# The nuclear exponent of scalar-relativistic functions and the missing p₁/₂

In an augmented method, the crystal wave function inside an atomic sphere is a sum of radial functions times angular functions. This guide derives how these radial functions behave at the nucleus, first from the Dirac equation and then from its scalar-relativistic form. The two behaviours agree for s and disagree for p. Pause at each **Predict** and write down your answer before reading on.

## 1. Premises and conventions

Hartree atomic units are used: $\hbar=m_e=e=1$, lengths are in Bohr radii $a_0$, and $c=1/\alpha$. The energy $E$ excludes the rest energy. We write $\zeta=Z\alpha$.

**Premise A (potential).** The potential in the sphere is spherical, and near the nucleus

$$V(r)=-\frac{Z}{r}+v(r),$$

where $v$ has a convergent power series at $r=0$. The nucleus is a point, and $1\le Z\le$ 83.

**Premise B (Dirac equation).** The spinor has upper part $g(r)\,\Omega_{\kappa\mu}$ and lower part $i f(r)\,\Omega_{-\kappa\mu}$. The quantum number $\kappa$ is $-(l+1)$ for $j=l+\tfrac12$ and $l$ for $j=l-\tfrac12$. Thus s₁/₂ has $\kappa=-1$, p₁/₂ has $\kappa=1$ and p₃/₂ has $\kappa=-2$. The radial equations are

$$g'=-\frac{\kappa+1}{r}g+2Mc\,f,\qquad f'=\frac{\kappa-1}{r}f-\frac{E-V}{c}\,g,$$

$$M(r)=1+\frac{E-V(r)}{2c^2}.$$

**Premise C (admissible solutions).** The weight $\int g^2r^2\,dr$ is finite at the nucleus.

## 2. One equation for the large component

The first radial equation gives

$$f=\frac{1}{2Mc}\left(g'+\frac{\kappa+1}{r}g\right).$$

Differentiation, with the product rule applied to $1/M$, gives

$$f'=\frac{1}{2Mc}\left[g''+\frac{\kappa+1}{r}g'-\frac{\kappa+1}{r^2}g-\frac{M'}{M}\left(g'+\frac{\kappa+1}{r}g\right)\right].$$

Insert both expressions into the second radial equation and multiply by $2Mc$. The first derivatives with factor $1/r$ combine to $(\kappa+1)-(\kappa-1)=2$. The terms in $g/r^2$ combine to

$$-(\kappa+1)-(\kappa-1)(\kappa+1)=-\kappa(\kappa+1).$$

**Predict:** what is $\kappa(\kappa+1)$ in terms of $l$ for each of the two values of $j$?

For $\kappa=l$ it is $l(l+1)$. For $\kappa=-(l+1)$ it is $(-(l+1))(-l)=l(l+1)$ again. The centrifugal term is therefore the same for both, and

$$g''+\frac2r g'-\frac{l(l+1)}{r^2}g-\frac{M'}{M}\left(g'+\frac{\kappa+1}{r}g\right)+2M(E-V)g=0. \tag{1}$$

No approximation has been made. At given $l$, the value of $j$ enters through one term, the one with $\kappa+1$.

## 3. The scalar-relativistic equation

The operator $\boldsymbol\sigma\cdot\mathbf L$ has the eigenvalue $-(\kappa+1)$ on $\Omega_{\kappa\mu}$. This is $l$ for $j=l+\tfrac12$ and $-(l+1)$ for $j=l-\tfrac12$. The term with $\kappa+1$ in (1) is thus the spin-orbit term.

**Predict:** what is the average of $\kappa+1$ over all $2(2l+1)$ states of a given $l$?

There are $2l+2$ states with $\kappa+1=-l$ and $2l$ states with $\kappa+1=l+1$. The sum is

$$(2l+2)(-l)+2l(l+1)=0.$$

The scalar-relativistic equation replaces $\kappa+1$ by this average:

$$g''+\frac2r g'-\frac{l(l+1)}{r^2}g-\frac{M'}{M}g'+2M(E-V)g=0. \tag{2}$$

Its solutions carry the label $l$ and no $j$.

For s states, $\kappa+1=0$, so the dropped term was zero from the start. With the same $V$ and $E$, equations (1) and (2) then coincide at every $r$.

## 4. The coefficients at the nucleus

To find the leading power of $g$, we need the coefficients of (1) and (2) as $r\to0$. Premise A gives

$$M=\frac{Z}{2c^2r}+1+\frac{E-v}{2c^2}.$$

The first term dominates as $r\to0$.

**Predict:** what is the limit of $-rM'/M$, and does it depend on $Z$?

Since $M$ behaves as a constant times $1/r$, its logarithmic derivative behaves as $-1/r$, so

$$-\,r\frac{M'}{M}\to1.$$

The limit is independent of $Z$, as long as $Z$ is not zero. The potential term has the limit

$$r^2\,2M(E-V)\to r^2\cdot\frac{Z}{c^2r}\cdot\frac Zr=\zeta^2.$$

Near the nucleus both equations therefore have the form

$$g''+\frac3r g'+\frac{\zeta^2-l(l+1)+\eta(\kappa+1)}{r^2}\,g\simeq0,$$

with $\eta=1$ for Dirac and $\eta=0$ for scalar-relativistic functions. The omitted parts of the coefficients are smaller by at least one power of $r$. The point $r=0$ is thus a regular singular point. By the theorem of Frobenius, the leading power $r^s$ follows from inserting $r^s$ in the displayed form.

## 5. The two exponents

Insertion gives $s(s-1)+3s=s^2+2s=(s+1)^2-1$ from the derivatives. For the scalar-relativistic equation this yields

$$(s+1)^2=l(l+1)+1-\zeta^2.$$

**Predict:** which terms cancel when the spin-orbit term is restored?

With $l(l+1)=\kappa^2+\kappa$, the Dirac case is

$$(s+1)^2=1+\kappa^2+\kappa-(\kappa+1)-\zeta^2=\kappa^2-\zeta^2.$$

Define

$$\gamma_l^{\rm sr}=\sqrt{l(l+1)+1-\zeta^2},\qquad \gamma_\kappa=\sqrt{\kappa^2-\zeta^2}.$$

Each equation has the two roots $s=-1\pm\gamma$. The lower root gives a weight $\int r^{-2\gamma}dr$, which diverges at the origin if $\gamma\ge\tfrac12$. The smallest $\gamma$ that occurs is $\sqrt{1-\zeta^2}$, and it exceeds $\tfrac12$ if $\zeta<\sqrt3/2$. At $Z=$ 83, $\zeta$ is 0.606, so the condition is met throughout Premise A. Premise C then leaves the upper root:

$$\boxed{\,g_l^{\rm sr}\propto r^{\gamma_l^{\rm sr}-1},\qquad g_\kappa\propto r^{\gamma_\kappa-1}\,}$$

The energy does not enter the exponents, and neither does the regular part $v$ of the potential.

## 6. Where they agree and where they do not

Subtract the squares and use $l(l+1)=\kappa^2+\kappa$:

$$\left(\gamma_l^{\rm sr}\right)^2-\gamma_\kappa^2=\kappa+1.$$

The exponents agree if and only if $\kappa=-1$, that is, for s states. For $l\ge1$ the scalar exponent lies above that of $j=l-\tfrac12$ and below that of $j=l+\tfrac12$.

**Predict:** for $l=1$, which of the three functions (scalar p, p₁/₂, p₃/₂) vanish at the nucleus?

| function | exponent of $g$ | at $r\to0$ |
|---|---|---|
| scalar p | $\sqrt{3-\zeta^2}-1$ | vanishes |
| p₁/₂ | $\sqrt{1-\zeta^2}-1$ | diverges |
| p₃/₂ | $\sqrt{4-\zeta^2}-1$ | vanishes |

The signs follow from $0<\zeta<1$. The p₁/₂ function diverges, yet its weight is finite because $\int r^{2\gamma_1}dr$ converges at $r=0$.

## 7. What second variation cannot contain

In second variation, equation (2) is solved first. The Hamiltonian including the spin-orbit operator is then diagonalised in a finite set of the resulting functions. Inside the sphere, the $l=1$ part of each basis function is built from solutions $g_1^{\rm sr}(r;E_i)$ and their energy derivatives $\partial g_1^{\rm sr}/\partial E$.

**Predict:** can an energy derivative diverge at the nucleus when the function itself vanishes there?

Write the solution as $r^{s}\sum_k a_k(E)r^k$, with a differentiable normalisation $a_0(E)$. Since $s$ is independent of $E$, the derivative is $r^{s}\sum_k a_k'(E)r^k$. It vanishes at the nucleus with at least the same power.

Every finite combination $h(r)$ of these radial functions therefore satisfies $h(r)\to0$. For a p₁/₂ function $g_1$, where the subscript now means $\kappa=1$,

$$\frac{g_1(r)-h(r)}{g_1(r)}\to1\qquad(r\to0).$$

The relative error at the nucleus is complete, whatever the coefficients and for every $Z$ in Premise A. This is the missing p₁/₂.

Adding one radial function $\tilde g$ that solves (1) with $\kappa=1$ supplies the missing power. Choose its coefficient so that the leading terms of $g_1$ and $\tilde g$ cancel. The remainder is of order $r^{\gamma_1}$, which vanishes at the nucleus.

## 8. How large is the affected region?

An exponent describes a limit and does not state where the limiting form sets in. To find that, we take a model.

**Premise D (size model).** In the region considered, $v=0$ and $E=0$: an unscreened Coulomb potential at zero energy.

Introduce $t=2Zr$, $u=\zeta\,r g$ and $w=r f$. Premise B becomes

$$t\frac{du}{dt}=-\kappa u+(t+\zeta^2)w,\qquad t\frac{dw}{dt}=\kappa w-u.$$

Apply $t\,d/dt$ to the second equation and use both equations to remove $u$:

$$\left(t\frac{d}{dt}\right)^2w=\kappa\,t\frac{dw}{dt}+\kappa u-(t+\zeta^2)w=(\gamma_\kappa^2-t)\,w.$$

The last step uses $u=\kappa w-t\,dw/dt$ and $\gamma_\kappa^2=\kappa^2-\zeta^2$.

**Predict:** which substitution turns this into Bessel's equation?

With $x=2\sqrt t$ we have $t\,d/dt=\tfrac12x\,d/dx$, and the equation becomes Bessel's equation of order $2\gamma_\kappa$. Premise C selects $w=J_{2\gamma_\kappa}(2\sqrt t)$, up to a constant factor. The recurrence $xJ_\nu'=\nu J_\nu-xJ_{\nu+1}$ then gives $u$. For p₁/₂, with $\gamma=\gamma_1$,

$$u(t)=(1-\gamma)\,J_{2\gamma}(2\sqrt t)+\sqrt t\,J_{2\gamma+1}(2\sqrt t). \tag{3}$$

The first term carries the divergence of $g$, since it starts as $t^{\gamma}$. The second starts as $t^{\gamma+1}$. Their leading powers combine to

$$u\simeq\frac{t^\gamma\,(t_*+t)}{\Gamma(2\gamma+2)},\qquad t_*=(1-\gamma)(2\gamma+1).$$

The two leading terms are equal at $t=t_*$, which defines the crossover radius

$$r_*=\frac{(1-\gamma)(2\gamma+1)}{2Z}\,a_0.$$

For small $\zeta$, $1-\gamma\to\zeta^2/2$, so $t_*\to\tfrac32\zeta^2$ and $r_*\to\tfrac34Z\alpha^2a_0$.

This resolves an apparent paradox. As $\zeta\to0$, the p₁/₂ exponent tends to 0, whereas the nonrelativistic p function goes as $r^1$. At fixed $t$, the first term in (3) vanishes with its prefactor, and $u\to\sqrt t\,J_3(2\sqrt t)$. This starts as $t^2/6$, so $g\propto r$. The limits $r\to0$ and $\zeta\to0$ do not commute.

The smaller $Z$ is, the closer to the nucleus the p₁/₂ function follows the nonrelativistic limit before it departs from the falling line. The curves show $u/t$, which is proportional to $g$ at fixed $Z$, from (3) for $Z=1$, 14 and 83, with $v=0$ and $E=0$ as in Premise D, together with the limit $J_3(2\sqrt t)/\sqrt t$. For the two smaller charges the divergence is so slow that the curves look level towards the nucleus.

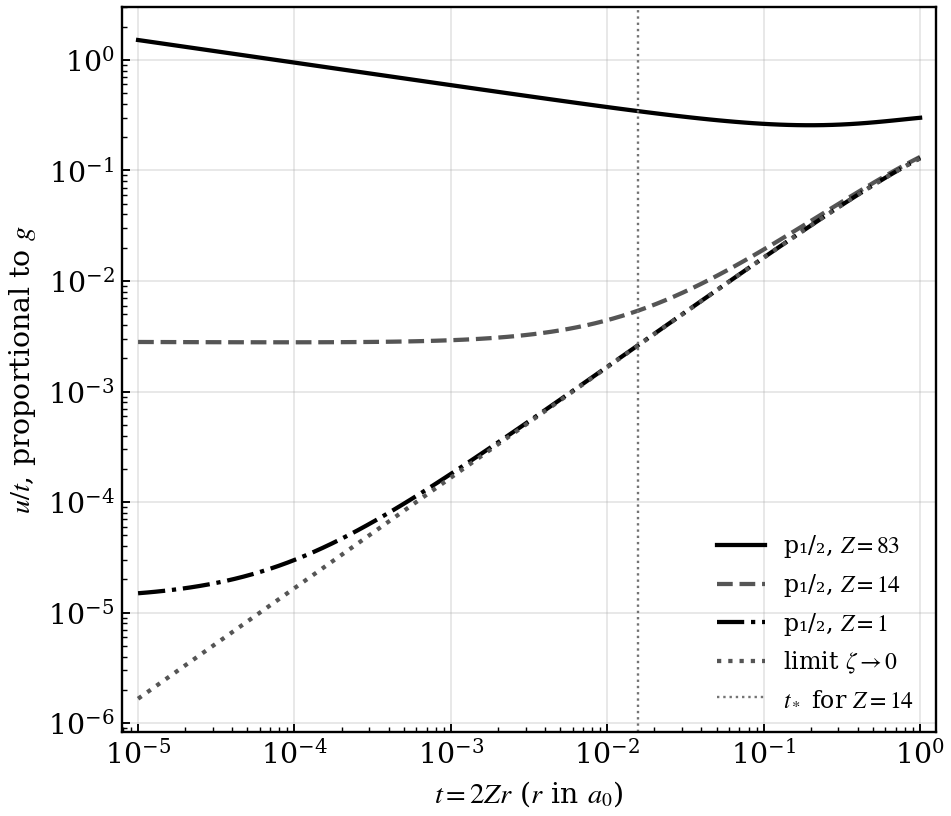

The scalar p exponent shows the same feature. It tends to $\sqrt3-1$ as $\zeta\to0$. At fixed $r$, however, letting $c\to\infty$ gives $M\to1$ and $M'\to0$, so (2) becomes the nonrelativistic equation with exponent 1.

## 9. The weight inside the crossover radius

Let $S$ be the share of the large-component weight that lies inside $r_*$, relative to a comparison sphere $t\le T$:

$$S=\frac{\int_0^{t_*}u^2\,dt}{\int_0^{T}u^2\,dt}.$$

**Predict:** with which power of $\zeta$ does $S$ shrink as $\zeta\to0$ at fixed $T$?

Set $t=t_*y$ in the numerator. As $\zeta\to0$, $\gamma\to1$ and $\Gamma(2\gamma+2)\to6$. Also $t_*^{2(\gamma-1)}\to1$, because $(1-\gamma)\ln t_*\to0$. Hence

$$\int_0^{t_*}u^2dt\to\frac{t_*^5}{36}\int_0^1y^2(1+y)^2dy=\frac{t_*^5}{36}\cdot\frac{31}{30}.$$

Insert $t_*\to\tfrac32\zeta^2$:

$$S\to\frac{279}{1280}\,\frac{(Z\alpha)^{10}}{\int_0^T t\,J_3(2\sqrt t)^2\,dt}.$$

The denominator is independent of $Z$. In this limit the affected weight grows as the tenth power of $Z$. The divergence is present for every $Z$, but the weight in its region depends steeply on the nuclear charge.

## 10. Illustration: silicon 3p

Take $Z=$ 14, so that $\zeta=$ 0.102. Under Premise A the exponents apply to 3p, since they depend on neither the energy nor the number of nodes.

| function | exponent of $g$ |
|---|---|
| scalar p | 0.7290 |
| p₁/₂ | −0.00523 |
| p₃/₂ | 0.9974 |

When $r$ shrinks tenfold within the range of the leading power, the p₁/₂ function grows by a factor 1.012. The scalar p function falls by a factor 5.36.

For the size of the region we use Premise D with this $Z$. The results that follow belong to this Coulomb model of the inner part of 3p. The crossover radius is

$r_*=$ 5.59 × 10⁻⁴ $a_0$.

Choose the comparison sphere $T=$ 3, which has the radius 0.107 $a_0$. Equation (3) then gives the share

$S=$ 7.71 × 10⁻¹¹.

**Predict:** does the share rise or fall if the function is continued beyond the comparison sphere and the full weight is used as the denominator?

It cannot rise, because the added weight is not negative. $S$ is therefore an upper bound for every such continuation.

Set the criterion that a share below 10⁻⁶ counts as negligible. The model's p₁/₂ weight inside $r_*$ meets it. For $Z=$ 14, the scalar basis has the wrong limit at the nucleus, while the region in which the divergent term leads holds a negligible share of the weight by this criterion.